# Barrier curvature in the programming transient of a nanowire cell

## The logarithmic transient

A long cylindrical SONOS (silicon–oxide–nitride–oxide–silicon) cell has an equipotential channel of radius $r_c$, surrounded by tunnel oxide, nitride, blocking oxide and a gate at radius $r_g$. Permittivities $\varepsilon$ are absolute, and $\varepsilon_t$ is that of the tunnel oxide. From $t=0$ a constant voltage $V$ lies across the dielectrics, gate positive. The nitride starts empty, every electron injected from the channel stays in a sheet at radius $r_s$, and no other current flows. Define

$$S=\int_{r_c}^{r_g}\frac{dr}{\varepsilon r},\qquad S_2=\int_{r_s}^{r_g}\frac{dr}{\varepsilon r},$$

each a sum of $\ln(\text{radius ratio})/\varepsilon$ over layers. Let $E$ be the magnitude of the oxide field at the channel surface, and $Q$ that of the stored charge per unit length. Gauss's law gives

$$V=\varepsilon_t r_cSE+\frac{QS_2}{2\pi}.$$

The threshold shift is the extra voltage needed to restore a given $E$:

$$\Delta V_T=\frac{QS_2}{2\pi}=\varepsilon_t r_cS\,(E_0-E),\qquad E_0=\frac{V}{\varepsilon_t r_cS}.$$

A current density $J$ at the channel surface gives $dQ/dt=2\pi r_cJ$, so

$$\frac{dE}{dt}=-\frac{S_2}{\varepsilon_tS}\,J.\tag{1}$$

> **Predict.** With the Fowler–Nordheim law $J=AE^2e^{-B/E}$, which function of $E$ grows linearly in time?

Differentiating $e^{B/E}$ produces $-(B/E^2)e^{B/E}$, which cancels the field dependence of $J$. Hence

$$e^{B/E}=e^{B/E_0}+kt,\qquad k=\frac{ABS_2}{\varepsilon_tS}.\tag{2}$$

## Where a uniform field was assumed

> **Predict.** Equation (1) respects the cylindrical geometry. Does the current law?

Let electrons of charge $-q$ and tunnelling mass $m$ cross a barrier $U(r)$ radially, without image force. Measure $U$ from the Fermi level, with $U(r_c)=\Phi$ and a turning point $U(r_t)=0$ inside the tunnel oxide. Take the WKB transmission $e^{-G}$, where

$$G=\frac{2\sqrt{2m}}{\hbar}\int_{r_c}^{r_t}\sqrt{U}\,dr.$$

Model the channel as a deep three-dimensional Fermi sea at zero temperature. Its flux per unit energy of radial motion, at depth $w$ below the Fermi level, is proportional to $w$. Linearising the exponent in $w$, with $G'=\partial G/\partial\Phi$ at fixed $E$, gives

$$J\propto\int_0^\infty w\,e^{-G-G'w}\,dw=\frac{e^{-G}}{G'^2}.$$

The assumption enters here: **the field keeps its surface value along the tunnelling path**, so that $U=\Phi-qE(r-r_c)$. Then

$$G=\frac BE,\qquad B=\frac{4\sqrt{2m}\,\Phi^{3/2}}{3q\hbar},\qquad G'=\frac{3B}{2\Phi E}.$$

This yields the Fowler–Nordheim law, with $A$ collecting the constant factors.

## Dropping the assumption

> **Predict.** The oxide field falls as $1/r$. At the same $E$, does the current rise or fall?

The barrier becomes $U=\Phi-qEr_c\ln(r/r_c)$. Substituting $u=1-U/\Phi$ gives $r=r_ce^{\eta u}$, where

$$\eta=\frac{\Phi}{qEr_c}$$

is the width of the triangular barrier divided by the channel radius. Therefore $G=Bg/E$, with

$$g(\eta)=\frac32\int_0^1\sqrt{1-u}\;e^{\eta u}\,du=1+\frac25\eta+O(\eta^2).$$

Because $B\propto\Phi^{3/2}$ and $\eta\propto\Phi$, the derivative $G'$ gains the factor

$$h=g+\frac23\eta\frac{dg}{d\eta}=1+\frac23\eta+O(\eta^2),$$

and the current becomes

$$J=\frac{AE^2}{h^2}\,e^{-Bg/E}.\tag{3}$$

Both $g$ and $h$ exceed 1, so the current falls.

> **Predict.** Given that $\eta\propto1/E$, can a constant shift of the field absorb the first-order term of $G$?

Set

$$F=E-\delta,\qquad \delta=\frac{2\Phi}{5qr_c}.$$

Then $F=E(1-2\eta/5)$, so $B/F$ equals $Bg/E$ to first order. To that order the prefactor is $E^2/h^2=F^2e^{-8\eta/15}$, giving

$$J\simeq AF^2\exp\left(-\frac BF-\frac{8\eta}{15}\right).$$

The leftover $8\eta/15$ is a fraction $4E/(3B)$ of the correction $2\eta B/(5E)$ to $G$. Drop it, working to leading order in both $\eta$ and $E/B$. Since $dF/dt=dE/dt$, the integration that gave (2) now gives

$$e^{B/(E-\delta)}=e^{B/(E_0-\delta)}+kt.\tag{4}$$

> **Predict.** What does the offset $\delta$ cost in gate voltage?

With $F_0=E_0-\delta$, the shift is $\Delta V_T=\varepsilon_tr_cS(F_0-F)$. The cell therefore programs like an uncorrected cell whose voltage is lower by

$$V_\delta=\varepsilon_tr_cS\,\delta=\frac25\,\varepsilon_tS\,\frac{\Phi}{q}.$$

Once $kt\gg e^{B/F_0}$, both $F$ and the uncorrected $E$ approach $B/\ln(kt)$, so (2) overestimates the threshold shift by $V_\delta$.

## Size of the correction at 12 V

Take a model cell with these assumed parameters:

- Channel radius: 10 nm.
- Tunnel oxide, nitride and blocking oxide: 4, 6 and 8 nm thick, with the sheet midway through the nitride.
- Relative permittivities: 3.9 for both oxides, 7.5 for the nitride.
- Injection: $\Phi$ = 3 eV, $m$ = 0.5 electron masses, $A$ = 10⁻⁶ A/V².

They give $E_0$ = 14.0 MV/cm, $B$ = 251 MV/cm, $S_2/S$ = 0.490 and $\delta$ = 1.20 MV/cm. Initially $\eta$ = 0.215 and $4E/(3B)$ = 0.074. The voltage penalty is $V_\delta$ = 1.03 V.

> **Predict.** Which column below has the largest threshold shifts, and what gap between (2) and (4) do you expect at the longest pulse?

| Pulse (ms) | $\Delta V_T$ from (2) (V) | $\Delta V_T$ from (4) (V) | $\Delta V_T$ from (1) and (3), integrated numerically (V) |
|---|---|---|---|
| 0.001 | 1.15 | 0.39 | 0.37 |
| 0.01 | 2.21 | 1.21 | 1.19 |
| 0.1 | 3.13 | 2.11 | 2.09 |
| 1 | 3.90 | 2.87 | 2.86 |

In each row, (4) removes more than nine tenths of the gap between (2) and the numerical solution. At the end of the longest pulse that solution has $\eta$ = 0.282 and a tunnelling distance $r_c(e^\eta-1)$ = 3.25 nm, so the turning point is still inside the tunnel oxide.

At 1 ms the first correction lowers the model's threshold shift by 1.03 V, or 26% of the uncorrected value. By (4), recovering that loss at the same voltage takes a pulse 48 times as long.

The plot below shows the threshold shifts from (2) and (4) against pulse length for the model cell at 12 V, with the tabulated numerical solution as points lying close to (4). The vertical gap between the curves grows at first and then settles at $V_\delta$ = 1.03 V. Because the shift rises so slowly with time, this gap is a long delay: (2) reaches the horizontal line at 3.90 V after 1 ms, whereas (4) needs 48 ms.

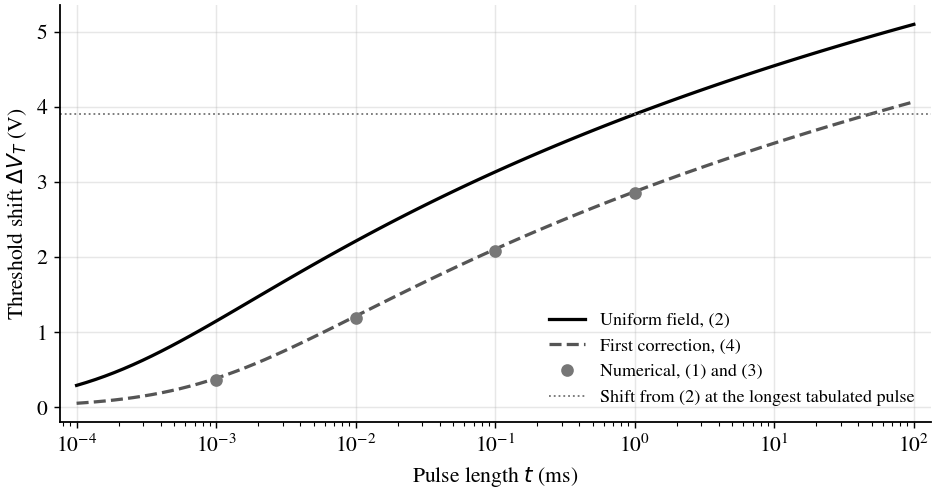

